Dear colleague,

**The first calculation of the $n=2$ levels of muonium in this letter is wrong.** It puts a $g$ factor defined with the nuclear magneton into a Hamiltonian whose $g$ factors are defined with each particle's own charge and mass. The 2S hyperfine interval then comes out too large by a factor of 8.87.

## Premises

I set $\hbar=c=1$ and $e^2=4\pi\alpha$, and quote energies as frequencies $E/h$. Particle 1 has charge $e_1=-e$ and mass $m_1$; particle 2 has charge $e_2=Ze$ and mass $m_2$. They are distinguishable, do not annihilate, and have spin 0 or 1/2. In the centre-of-mass frame, $\mathbf r=\mathbf r_1-\mathbf r_2$, $\hat{\mathbf r}=\mathbf r/r$, $\mathbf p=\mathbf p_1=-\mathbf p_2$ and $\mathbf L=\mathbf r\times\mathbf p$. The reduced mass is $m_r=m_1m_2/(m_1+m_2)$.

For $Z\alpha\ll1$, the correction to $H_0=p^2/(2m_r)-Z\alpha/r$ is the Breit–Fermi Hamiltonian, which I derive further down:

$$
\begin{aligned}
\delta H={}&-\frac{p^4}{8}\left(\frac1{m_1^3}+\frac1{m_2^3}\right)-\frac{Z\alpha}{2m_1m_2}\,p_i\,\frac{\delta_{ij}+\hat r_i\hat r_j}{r}\,p_j\\
&+\frac{2\pi Z\alpha}{3}\sum_a\left(r_{E,a}^2+\frac{3d_a}{4m_a^2}\right)\delta^3(\mathbf r)+\frac{Z\alpha}{r^3}\sum_a C_a\,\mathbf L\cdot\mathbf s_a\\
&+\frac{Z\alpha\,g_1g_2}{4m_1m_2}\left[\frac{8\pi}{3}\,\mathbf s_1\cdot\mathbf s_2\,\delta^3(\mathbf r)+\frac{T}{r^3}\right],
\end{aligned}\tag{1}
$$

$$
C_a=\frac{g_a-1}{2m_a^2}+\frac{g_a}{2m_1m_2},\qquad T=3(\mathbf s_1\cdot\hat{\mathbf r})(\mathbf s_2\cdot\hat{\mathbf r})-\mathbf s_1\cdot\mathbf s_2 .
$$

Here $d_a=1$ for spin 1/2 and $d_a=0$ for spin 0. The rms charge radii $r_{E,a}$ are taken small compared with the Bohr radius $1/(Z\alpha m_r)$. I use $\delta H$ in first order and include no loop corrections.

My model of muonium has $Z=1$ and two spins 1/2, with $m_1$ the electron mass and an assumed ratio $m_2/m_1$ of 207. I also assume point charges, $r_{E,a}=0$, with Dirac magnetic moments of magnitude $\mu_a=e/(2m_a)$. All the level spacings below belong to this model.

## The level formulas

Both calculations use the same formulas and differ in the number inserted for $g_2$. Since $\delta H$ conserves parity, it does not mix 2S with 2P. The Coulomb wave functions give

$$
|\psi_{2S}(0)|^2=\frac{(Z\alpha m_r)^3}{8\pi},\qquad\langle r^{-3}\rangle_{2P}=\frac{(Z\alpha m_r)^3}{24}.
$$

Define

$$
K=\frac{(Z\alpha)^4m_r^3}{24},\qquad A_a=KC_a,\qquad B=\frac{Kg_1g_2}{4m_1m_2}.
$$

In 2S the spin–orbit term vanishes and $T$ averages to zero over angles. The product $\mathbf s_1\cdot\mathbf s_2$ is $1/4$ in the triplet and $-3/4$ in the singlet, so the hyperfine interval is

$$
\Delta_S=\frac{(Z\alpha)^4m_r^3\,g_1g_2}{12\,m_1m_2}=8B.\tag{2}
$$

In 2P the spin-dependent operator is $A_1\mathbf L\cdot\mathbf s_1+A_2\mathbf L\cdot\mathbf s_2+BT$. Within $l=1$ one may replace $\hat r_i\hat r_j$ by $(3\delta_{ij}-L_iL_j-L_jL_i)/5$. Let $\mathbf S=\mathbf s_1+\mathbf s_2$ and $\mathbf F=\mathbf L+\mathbf S$. In the triplet states with $F=0,1,2$, the operator $\mathbf L\cdot\mathbf S$ equals $-2,-1,1$ and $T$ equals $-1,\tfrac12,-\tfrac1{10}$. Both vanish in the singlet, which $\mathbf L\cdot(\mathbf s_1-\mathbf s_2)$ couples to the $F=1$ triplet with a matrix element of magnitude $\sqrt2$. Measured from the 2P centroid, the levels are therefore

$$
\begin{aligned}
E_0&=-(A_1+A_2)-B,\qquad E_2=\frac{A_1+A_2}{2}-\frac{B}{10},\\
E_\pm&=\frac D2\pm\sqrt{\frac{D^2}{4}+\frac{(A_1-A_2)^2}{2}},\qquad D=\frac{B-A_1-A_2}{2},
\end{aligned}\tag{3}
$$

where $E_\pm$ are the two levels with $F=1$.

The hyperfine intervals of $2P_{1/2}$ and $2P_{3/2}$ are $\Delta_{1/2}=E_--E_0$ and $\Delta_{3/2}=E_2-E_+$. I define the fine-structure interval between the weighted centres of the two pairs, $\Delta_{\rm fs}=(3E_++5E_2)/8-(E_0+3E_-)/4$. For $A_2,B\ll A_1$, expansion of (3) to second order gives

$$
\begin{aligned}
\Delta_{1/2}&\simeq\tfrac43(A_2+B)-w,\qquad\Delta_{3/2}\simeq\tfrac43A_2-\tfrac4{15}B-w,\\
\Delta_{\rm fs}&\simeq\tfrac32A_1+\tfrac98w,\qquad w=\frac{(2A_2-B)^2}{27A_1}.
\end{aligned}\tag{4}
$$

The intervals quoted below come from (2) and (3), without this expansion.

## The wrong attempt

**Step 1.** With $m_p$ the proton mass, the nuclear magneton is $\mu_N=e/(2m_p)$. The model muon has the moment $\mu_2=(m_p/m_2)\mu_N$, or 8.87 nuclear magnetons.

**Step 2.** The electron has the assumed Dirac value $g_1$ = 2. The muon plays the part of the nucleus, so take for $g_2$ its nuclear $g$ factor, defined by $\boldsymbol\mu_2=g_N\mu_N\mathbf s_2$. This is $g_N=2m_p/m_2$, or 17.7.

**Step 3.** Equation (2) then gives

$$
\Delta_S^{\rm wrong}=\frac{\alpha^4m_r^3\,m_p}{3m_1m_2^2},
$$

which is 4932.9 MHz (wrong).

**Step 4.** The 2P coefficients are 7264.3 MHz for $A_1$, 619.4 MHz for $A_2$ and 616.6 MHz for $B$. Equation (3) gives 1645.9 MHz for $\Delta_{1/2}$ and 659.3 MHz for $\Delta_{3/2}$ (both wrong).

## The symptom

The result of step 3 contains the proton mass, although the atom contains no proton. That mass entered in step 1 through a choice of unit for the moment, and an energy interval cannot depend on such a choice.

You can confirm the failure without using any $g$ factor. Fermi's contact interaction between two moments in an S state is $-\tfrac23\boldsymbol\mu_1\cdot\boldsymbol\mu_2\,\delta^3(\mathbf r)$. With $\boldsymbol\mu_1=-2\mu_1\mathbf s_1$ and $\boldsymbol\mu_2=2\mu_2\mathbf s_2$, it gives

$$
\Delta_S=\frac83\,\mu_1\mu_2\,|\psi_{2S}(0)|^2=\frac{\alpha^4m_r^3}{3m_1m_2},\tag{5}
$$

or 556.1 MHz. If you used (5) to extract the muon moment from the interval of step 3, you would find 78.7 nuclear magnetons, whereas step 1 put in 8.87. The attempt does not return its own input.

Two other checks let the error through. For $g_1=2$ and $m_2/m_1\to\infty$ at fixed $g_2$, the ratio $A_2/B$ tends to 1, and (2) and (4) give $\Delta_S:\Delta_{1/2}:\Delta_{3/2}=1:\tfrac13:\tfrac2{15}$ whatever $g_2$ is. The sum rule $E_0+3E_-+3E_++5E_2=0$ likewise holds for any $g_2$.

## The faulty line

The fault is in step 2. The number $g_N$ describes the moment correctly, but it is not the $g_2$ of (1). As the derivation will show, the $g$ factors in (1) are defined by

$$
\boldsymbol\mu_a=g_a\,\frac{e_a}{2m_a}\,\mathbf s_a ,\tag{6}
$$

so the magneton of particle 2 is $Ze/(2m_2)$. Equating the two expressions for the same moment gives

$$
g_N=\kappa\,g_2,\qquad\kappa=\frac{Zm_p}{m_2}.\tag{7}
$$

Step 2 has thus multiplied the moment by $\kappa$. For ordinary hydrogen, $Z=1$ and $m_2=m_p$ make $\kappa=1$, so a trial on hydrogen would not expose the slip either.

## The mended derivation

Start from the photon vertex of a spin-1/2 particle that takes up four-momentum $q$:

$$
e_a\,\bar u(p_a')\left[\gamma^\mu f_D+\frac{i\sigma^{\mu\nu}q_\nu}{2m_a}f_P\right]u(p_a).
$$

The metric is $(+,-,-,-)$ and $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$. The Dirac and Pauli form factors are normalised by $f_D(0)=1$ and $f_P(0)=(g_a-2)/2$. In elastic scattering in the centre-of-mass frame no energy is transferred, and from here on $q^2$ means $|\mathbf q|^2$. The charge radius is defined through the Sachs form factor,

$$
G_E=f_D-\frac{q^2}{4m_a^2}f_P=1-\frac{q^2r_{E,a}^2}{6}+\dots
$$

Normalise the spinors to $u^\dagger u=1$ and put $\mathbf q_a=\mathbf p_a'-\mathbf p_a$. Expansion to second order in the momenta gives the charge and current matrix elements

$$
\begin{aligned}
\rho_a&=e_a\left[1-q^2\left(\frac{r_{E,a}^2}{6}+\frac{d_a}{8m_a^2}\right)+i\,\frac{g_a-1}{2m_a^2}\,\mathbf s_a\cdot(\mathbf q_a\times\mathbf p_a)\right],\\
\mathbf j_a&=\frac{e_a}{2m_a}\left[\mathbf p_a+\mathbf p_a'+i\,g_a\,\mathbf s_a\times\mathbf q_a\right].
\end{aligned}\tag{8}
$$

For spin 0, the vertex $e_aG_E\,(p_a+p_a')^\mu$, divided by twice the particle's energy, gives the same expressions with $\mathbf s_a=0$ and $d_a=0$.

The spin part of the current fixes the meaning of $g_a$. A moment $\boldsymbol\mu_a$ has the magnetisation current $i\boldsymbol\mu_a\times\mathbf q_a$, and comparison with (8) yields (6). The charge and mass in the magneton are those of the particle at the vertex.

In Coulomb gauge, one-photon exchange consists of the instantaneous Coulomb interaction and a transverse photon. Each current already carries a factor $1/m_a$, so at this order the transverse propagator is taken at zero energy transfer. The potential whose Born amplitude reproduces the exchange is

$$
V=\frac{\rho_1\rho_2-\mathbf j_1^\perp\cdot\mathbf j_2^\perp}{q^2},
$$

where $\perp$ denotes the part perpendicular to $\mathbf q$. Insert $\mathbf q_1=-\mathbf q_2=\mathbf q$, $\mathbf p_1=-\mathbf p_2=\mathbf p$ and $e_1e_2=-4\pi Z\alpha$, and keep terms of second order:

$$
\begin{aligned}
V=-\frac{4\pi Z\alpha}{q^2}\Big[&1-q^2\sum_a\Big(\frac{r_{E,a}^2}{6}+\frac{d_a}{8m_a^2}\Big)+\frac{p_\perp^2}{m_1m_2}\\
&+i\sum_aC_a\,\mathbf s_a\cdot(\mathbf q\times\mathbf p)-\frac{g_1g_2}{4m_1m_2}(\mathbf s_1\times\mathbf q)\cdot(\mathbf s_2\times\mathbf q)\Big].
\end{aligned}\tag{9}
$$

The first part of $C_a$ comes from $\rho_a$. The second comes from the spin current of particle $a$ coupled to the convection current of its partner.

The transform $\int d^3q\,e^{i\mathbf q\cdot\mathbf r}/(2\pi)^3$ sends 1 to $\delta^3(\mathbf r)$ and gives

$$
\frac{4\pi}{q^2}\to\frac1r,\qquad\frac{4\pi i\mathbf q}{q^2}\to-\frac{\mathbf r}{r^3},\qquad\frac{4\pi}{q^2}\Big(\delta_{ij}-\frac{q_iq_j}{q^2}\Big)\to\frac{\delta_{ij}+\hat r_i\hat r_j}{2r},
$$

$$
\frac{4\pi q_iq_j}{q^2}\to\frac{4\pi}{3}\delta_{ij}\,\delta^3(\mathbf r)+\frac{\delta_{ij}-3\hat r_i\hat r_j}{r^3}.
$$

The transverse kernel is divergence-free, so the momenta may stand on either side of it. In the last term of (9), use $(\mathbf s_1\times\mathbf q)\cdot(\mathbf s_2\times\mathbf q)=q^2\,\mathbf s_1\cdot\mathbf s_2-(\mathbf s_1\cdot\mathbf q)(\mathbf s_2\cdot\mathbf q)$; the contact coefficient is then $4\pi-4\pi/3=8\pi/3$. The leading term of (9) is the Coulomb potential of $H_0$. The others, together with $-p^4/(8m_a^3)$ from each kinetic energy $\sqrt{m_a^2+p^2}$, make up (1).

By (6), the assumed Dirac moment of the model muon corresponds to $g_2$ = 2. Equation (2) now coincides with (5), and the proton mass has disappeared.

The spin-independent terms supply a further check. For 2S and 2P respectively, $\langle p^4\rangle$ is $\tfrac{13}{16}$ and $\tfrac7{48}$ in units of $(Z\alpha m_r)^4$, while $\langle p_i(\delta_{ij}+\hat r_i\hat r_j)r^{-1}p_j\rangle$ is $\tfrac38$ and $\tfrac18$ in units of $(Z\alpha m_r)^3$. With the contact term for two point charges of spin 1/2, the 2P centroid lies above the 2S centroid by $K/(2m_r^2)$. For $m_2\to\infty$ and $g_1=2$ this equals $A_1$. Since $2P_{1/2}$ then lies $A_1$ below its centroid, it coincides with $2S_{1/2}$, as in the Dirac–Coulomb spectrum.

## The size of the error

With $g_2=2$, the coefficient $A_2$ is 69.68 MHz and $B$ is 69.51 MHz. Neither $A_1$ nor the centroid separation of 7264.4 MHz is touched by the slip. The model's intervals are:

| Interval | Wrong (MHz) | Mended (MHz) | Error (MHz) | Wrong/mended |
|---|---|---|---|---|
| $\Delta_S$ | 4932.9 | 556.1 | 4376.8 | 8.87 |
| $\Delta_{1/2}$ | 1645.9 | 185.6 | 1460.3 | 8.87 |
| $\Delta_{3/2}$ | 659.3 | 74.3 | 585.0 | 8.87 |
| $\Delta_{\rm fs}$ | 10898.8 | 10896.4 | 2.4 | 1.0002 |

The 2S interval is multiplied by $\kappa$, and the two 2P hyperfine intervals by factors within one percent of $\kappa$. The fine-structure interval has no first-order dependence on $A_2$ or $B$. Its error comes from the mixing of the two $F=1$ levels, represented by $w$ in (4).

The mass ratio $m_2/m_1$ is varied in the figure, which shows the three hyperfine intervals from both calculations for $Z=1$, $m_1$ the electron mass and Dirac moments throughout. The mended intervals fall roughly as $1/m_2$, and the wrong ones, with their extra factor of about $\kappa$, roughly as $1/m_2^2$. The two curves of each pair lie far apart at the muonium ratio of 207 but cross at $m_2=m_p$, a ratio of 1836, where $\kappa=1$ hides the slip.

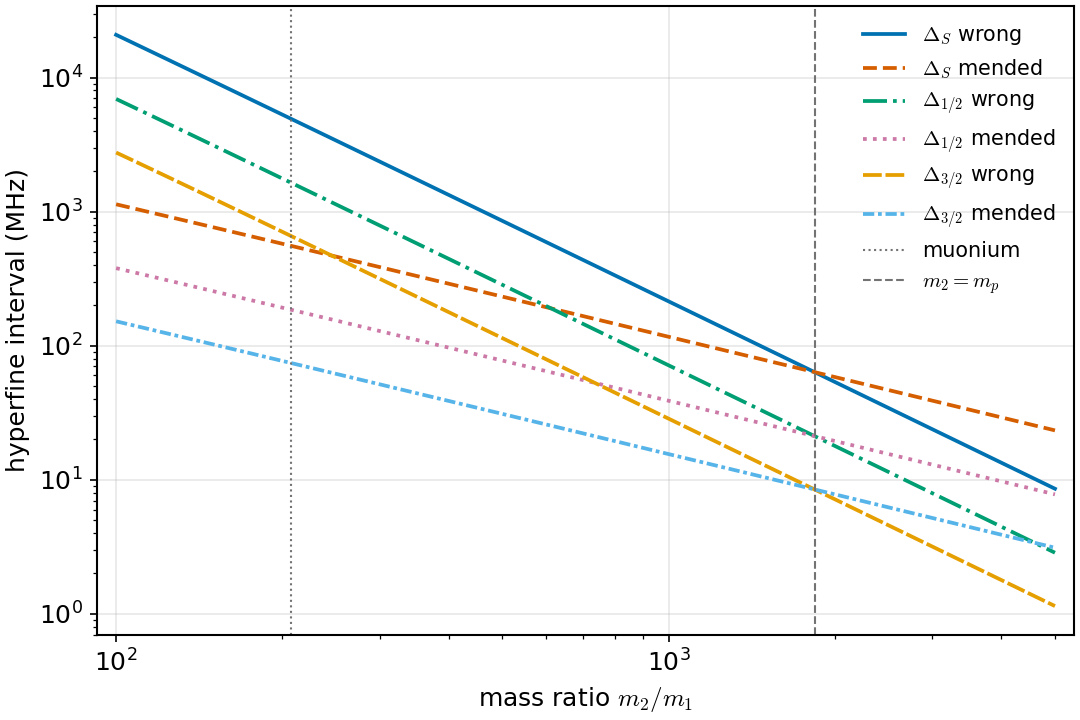

Dividing the wrong coefficients by $\kappa$ restores $B$ but not $A_2$. The $-1$ in $g_2-1$, the Thomas term, does not scale with the moment, and the division leaves

$$
\frac{A_2^{\rm wrong}}{\kappa}-A_2=\frac{K}{2m_2^2}\left(1-\frac1\kappa\right).
$$

By (4), each 2P hyperfine interval would remain too large by $4/3$ of this to first order, or 0.20 MHz.

If you want to keep the moment in nuclear magnetons, convert with (7) before using (1). The two combinations that enter the Hamiltonian become

$$
\frac{Zg_2}{m_2}=\frac{g_N}{m_p},\qquad ZC_2=\frac{g_N}{2m_pm_r}-\frac{Z}{2m_2^2}.
$$

In both, $g_N$ appears divided by $m_p$, so the choice of magneton cancels and you recover the mended column of the table.

With best regards